UNCORRELATED REPEATS IN A CROSSED GAUGE STUDY

Two optical metrology tools read the overlay of the same targets. Each of p targets (the parts) is read n times on each of o tools (the operators), with p, o and n at least 2. Reading k of target i on tool j is

y_ijk = μ + P_i + O_j + I_ij + ε_ijk

The random terms have mean zero and variances V_P, V_O, V_I (interaction) and V_E (repeatability, the error variance of a single reading). All of them are mutually uncorrelated. The part of this premise examined here concerns the n errors within one cell, that is, one target on one tool.

Let A_ij be the cell means, B_i the target means, T_j the tool means and G the grand mean. The mean squares are

MSE = Σ_ijk (y_ijk − A_ij)² / [po(n − 1)]
MSPO = n Σ_ij (A_ij − B_i − T_j + G)² / [(p − 1)(o − 1)]
MSO = pn Σ_j (T_j − G)² / (o − 1)
MSP = on Σ_i (B_i − G)² / (p − 1)

and the estimators, before negative values are truncated at zero, are

repeatability = MSE
interaction = (MSPO − MSE)/n
operator = (MSO − MSPO)/(pn)
part = (MSP − MSPO)/(on)

STEP 1. FIND WHERE THE ASSUMPTION ENTERS

Write m_ij for the mean error in a cell. Then A_ij = μ + P_i + O_j + W_ij, with W_ij = I_ij + m_ij. The W_ij are uncorrelated between cells and share the variance v = V_I + Var(m).

In MSPO the target and tool terms cancel, and the remaining sum of squares has expectation (p − 1)(o − 1)v. A tool mean contains O_j plus an average of p values of W, and a target mean contains P_i plus an average of o values. Hence

E[MSPO] = nv
E[MSO] = nv + pnV_O
E[MSP] = nv + onV_P

Predict: which estimators could be biased by correlation between repeats in the same cell?

Answer: repeatability and interaction. In the operator and part estimators nv cancels, whatever Var(m) is, so their expectations stay V_O and V_P.

With uncorrelated repeats, Var(m) = V_E/n and E[MSE] = V_E. The interaction estimator then has expectation v − V_E/n = V_I. This is where the assumption is used.

STEP 2. DROP THE ASSUMPTION

Let the errors within a cell be correlated, while errors in different cells stay uncorrelated. Let c be the average correlation over all pairs of repeats in a cell, the same in every cell. Adding the n variances and n(n − 1) covariances gives

Var(m) = V_E [1 + (n − 1)c]/n

Predict: does positive c raise or lower E[MSE]?

Answer: it lowers it. Within a cell, Σ_k (ε_k − m)² = Σ_k ε_k² − nm², whose expectation is

nV_E − V_E [1 + (n − 1)c] = (n − 1)V_E(1 − c)

Therefore

E[repeatability] = V_E(1 − c)
E[interaction] = v − V_E(1 − c)/n = V_I + cV_E

The variance missing from repeatability reappears in interaction. The sum of the two estimators keeps the expectation V_E + V_I.

STEP 3. EXTRACT THE FIRST CORRECTION

Suppose the correlation between repeats k and l is ρ^|k − l|, with |ρ| < 1. There are n − d pairs at separation d, so

c = 2/[n(n − 1)] × Σ (n − d)ρ^d, summed over d = 1 to n − 1

Predict: what survives at first order in ρ, with n fixed?

Answer: the n − 1 neighbouring pairs, which give c = 2ρ/n + O(ρ²). The first corrections are

repeatability: −2ρV_E/n
interaction: +2ρV_E/n

STEP 4. PUT IN THE TWO TOOLS

Take o = 2 tools, n = 3 repeats and a model with assumed standard deviations of 0.3 nm for repeatability and 0.1 nm for interaction. The neighbour correlation is assumed to be ρ = 0.2. The number of targets does not enter either correction.

Predict: is the correction smaller or larger than the true interaction variance?

Answer: larger. The true interaction variance is 0.0100 nm², and the first correction is 0.0120 nm². To first order, the expected estimates are:

repeatability: 0.0780 nm², against a true 0.0900 nm²
interaction: 0.0220 nm², against a true 0.0100 nm²

Repeatability is thus understated by 13.3% of its true variance, while the expected interaction estimate is 2.20 times the true value.

For n = 3 the full sum is c = (2ρ + ρ²)/3, which gives a shift of 0.0132 nm². The first correction supplies 90.9% of it. In this model, correlated repeats make the two tools appear to disagree more from target to target than they do, while the expected operator and part variances are unchanged.

Step 4 is repeated here for a range of ρ, with n = 3 and the true standard deviations held at 0.3 nm for repeatability and 0.1 nm for interaction; the vertical line marks ρ = 0.2. Both expected estimates start from their true variances at ρ = 0 and approach each other by equal amounts as ρ grows. The first-order lines fall increasingly short of the full shift.

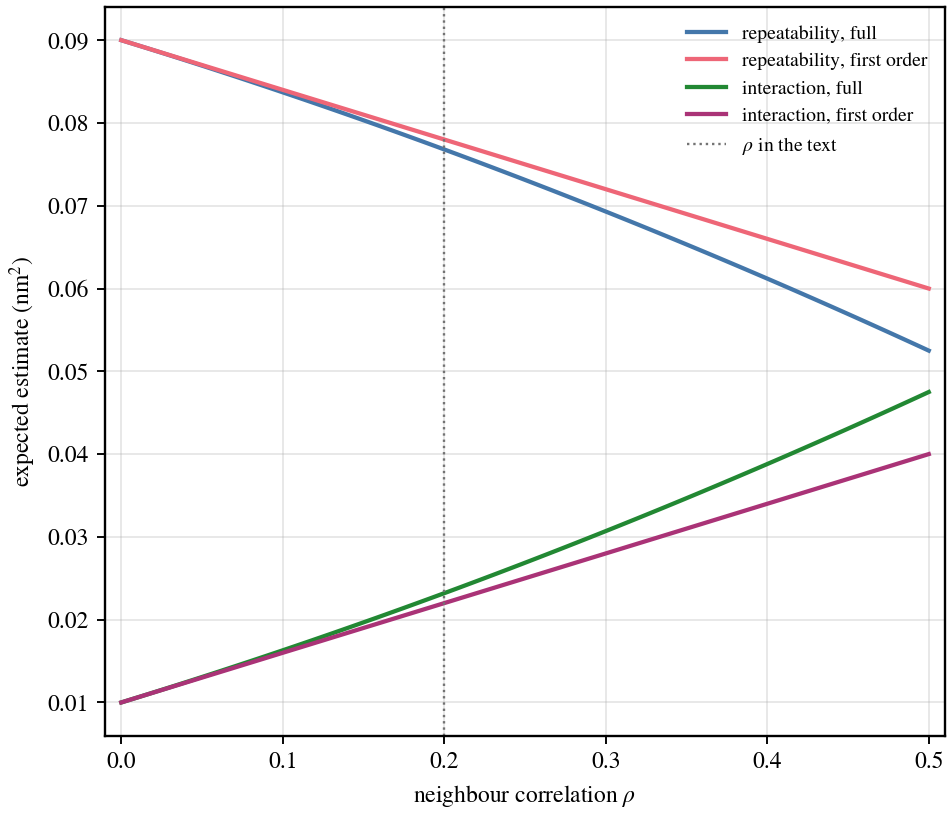

